Take an electron in a film with hard walls a distance $L$ apart, scattered elastically by thermally excited bulk acoustic phonons. When is the bulk rate $W_0$ good enough? Let $k(E)$ be the bulk wavevector at energy $E$. The $n$th transverse level is open if $n\pi/L\le k$, so $N=\lfloor z\rfloor$ levels are open, with $z=kL/\pi$.

Each open level offers the same two-dimensional density of final states, even in a nonparabolic Kane band, because $E$ depends only on the total $k^2$. The coupling between levels $n$ and $n'$ is weighted by

$$\int_0^L \varphi_n^2\,\varphi_{n'}^2\,d\zeta=\frac1L\left(1+\tfrac12\delta_{nn'}\right),$$

where $\varphi_n$ are the normalized sine functions across the film. Summing over final levels gives $(N+\tfrac12)/L$, whichever level the electron starts in. The bulk counterpart is $k/\pi$, hence

$$\frac{W_{\rm film}}{W_0}-1=\frac{N+\frac12-z}{z},\qquad \left|\frac{W_{\rm film}}{W_0}-1\right|\le\frac1{2z}\le\frac1{2N}.$$

The map evaluates this deviation with InAs-like band parameters.

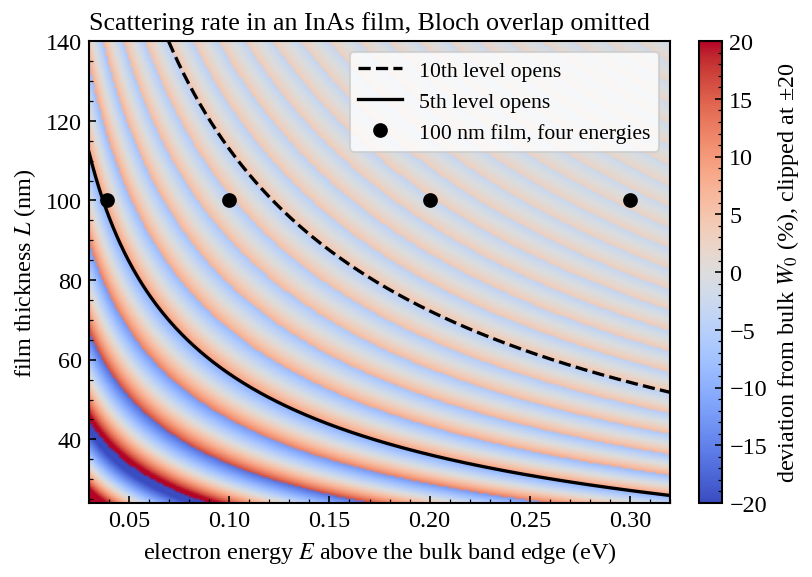

Cross the solid curve from lower left to upper right. The colour jumps from blue to red, with equal strength on both sides: at $z=5$ the numerator switches from $-\tfrac12$ to $+\tfrac12$, so the deviation goes from $-10\%$ to $+10\%$. Along the grey middle of each stripe, $z=N+\tfrac12$ and the film matches the bulk exactly.

Everything above the solid curve is therefore within 10%, and everything above the dashed one within 5%. For a 100 nm film, the first range starts just left of the leftmost dot. Follow the row of dots to the dashed curve to find the energy at which the second begins.

These ranges cover the replacement of film by bulk only. Both rates omit the Bloch overlap, which in a simple Kane model with equal band-edge shifts makes $W_0$ 78% too large at 0.2 eV. There, a 100 nm film needs the overlap correction long before it needs subbands.